\section*{Schwarz contraction with Debye screening}

\subsection*{Wrong attempt: convergence claimed without overlap}

\textbf{Lecturer:} The contraction factor on your sheet is wrong, though the model above it is sound. State both.

\textbf{Student:} The model is $n$-type GaAs filling all space, with fixed, fully ionised donors of density $N_D$, Boltzmann electrons and no holes. With $\phi$ measured from the neutral state, Poisson's equation reads $\varepsilon\nabla^2\phi = qN_D\,(e^{q\phi/k_BT}-1)$, apart from fixed sources. To first order in $\phi$ the right side is $\varepsilon\phi/L_D^2$, with
\begin{equation}
L_D=\sqrt{\frac{\varepsilon k_BT}{q^2N_D}} .
\label{debye}
\end{equation}
The error $e$ is the iterate minus the solution of this linear problem. The sources cancel, so $\nabla^2e=e/L_D^2$ in each subdomain. An error varying as $\cos ky$ along the interface, and vanishing far from it, goes as $e^{\pm\kappa x}$ with
\begin{equation}
\kappa=\sqrt{k^2+1/L_D^2} .
\label{kappa}
\end{equation}

\textbf{Lecturer:} And the sweep?

\textbf{Student:} One sweep solves the left half-space, then the right one, each with the Dirichlet value taken from the other. I let them meet at $x=0$ without overlap. The right iterate has the interface error $g_n$. The left solve turns it into $g_ne^{\kappa x}$, which screening damps over a Debye length, so the left side hands back
\begin{equation}
g_n e^{-\kappa L_D}\qquad\textbf{(wrong)} .
\label{faulty}
\end{equation}
The right solve damps it once more:
\begin{equation}
g_{n+1}=e^{-2\kappa L_D}g_n\qquad\textbf{(wrong)} .
\label{wrong}
\end{equation}
At $k=0$ each sweep leaves a fraction $e^{-2}=0.135$.

\subsection*{The symptom}

\textbf{Lecturer:} Run one sweep by hand with $g_n=1$. What is the left iterate at $x=0$?

\textbf{Student:} It is 1, because that is its boundary condition.

\textbf{Lecturer:} The right solve reads its Dirichlet value at that same point. What does it receive?

\textbf{Student:} Also 1. So $g_{n+1}=g_n$, which contradicts (\ref{wrong}). But if the two sides agree at the interface, why isn't that the solution?

\textbf{Lecturer:} Because the slopes disagree. The error is $g_ne^{\kappa x}$ on the left and $g_ne^{-\kappa x}$ on the right, so its slope drops by $2\kappa g_n$ across $x=0$. By Gauss's law that kink is a sheet charge of amplitude
\begin{equation}
\sigma=2\varepsilon\kappa g_n ,
\label{sheet}
\end{equation}
which the original problem does not contain.

\subsection*{The faulty line}

\textbf{Student:} Still, the error does decay into the material.

\textbf{Lecturer:} It decays with distance within one iterate. Line (\ref{faulty}) reads the left iterate at $x=-L_D$, whereas the right subdomain takes its data at $x=0$. Damping reaches the next solve if the data are read at a distance from the boundary where they were imposed. That distance is the overlap.

\subsection*{The mended derivation}

\textbf{Student:} Then let the left subdomain be $x<d$ and the right one $x>0$, with $d>0$. The right iterate has the error $g_ne^{-\kappa x}$, so the left solve receives $g_ne^{-\kappa d}$ at $x=d$.

\textbf{Lecturer:} Continue that value into the left subdomain.

\textbf{Student:} The solution vanishing far to the left is
\begin{equation}
e_{\mathrm{left}}(x)=g_ne^{-\kappa d}\,e^{\kappa(x-d)} .
\label{left}
\end{equation}
The right solve reads it at $x=0$, which gives
\begin{equation}
g_{n+1}=\rho\,g_n,\qquad
\rho=e^{-2\kappa d}=\exp\!\left(-2d\sqrt{k^2+1/L_D^2}\right) .
\label{right}
\end{equation}
Couldn't a large $k$ rescue the case without overlap?

\textbf{Lecturer:} No. At $d=0$ the exponent vanishes for every finite $k$, so $\rho=1$. For $d>0$, $\kappa$ grows with $k$, and $k=0$ is the slowest mode. Your factor (\ref{wrong}) belongs to an overlap $d=L_D$.

Compare the correct factor $\rho$ with the value $e^{-2}$ that you claimed at $k=0$ without overlap. The curves show $\rho$ against $d/L_D$ for fixed $kL_D=0$, 1 and 2. All three start at 1, and the slowest, $k=0$, comes down to your value only at $d=L_D$.

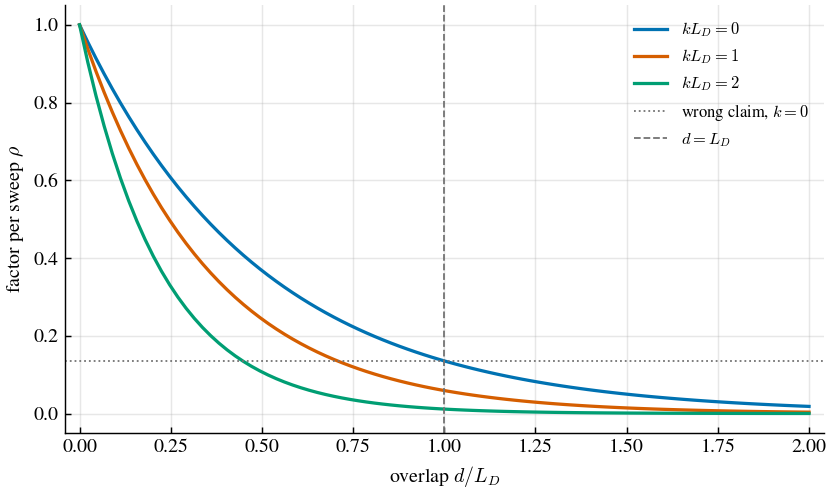

\subsection*{The size of the error}

\textbf{Student:} For the doped GaAs I take $T=300$ K, $N_D=10^{17}\ \mathrm{cm^{-3}}$ and $\varepsilon=12.87\,\varepsilon_0$ (compiled value, Rakita 2019). Equation (\ref{debye}) gives $L_D=13.6$ nm.

\textbf{Lecturer:} Compare the factors at $k=0$, and count the sweeps that bring the interface error to at most $0.001$ of its initial value.

\textbf{Student:}

\begin{center}
\begin{tabular}{lcc}
Case & Factor per sweep & Sweeps \\ \hline
No overlap, wrong claim & $0.135$ & $4$ \\
No overlap, correct & 1 & target never reached \\
Overlap $10$ nm, correct & $0.229$ & $5$
\end{tabular}
\end{center}

\textbf{Lecturer:} So after the $4$ sweeps you would have allowed without overlap, the interface error is $2980$ times what you claimed. For an initial error of $0.01$ V, what does (\ref{sheet}) leave at the interface?

\textbf{Student:} A spurious sheet of $\sigma/q=1.05 \times 10^{11}\ \mathrm{cm^{-2}}$, unchanged by further sweeps. With the $10$ nm overlap, each sweep multiplies the $k=0$ interface error by $0.229$.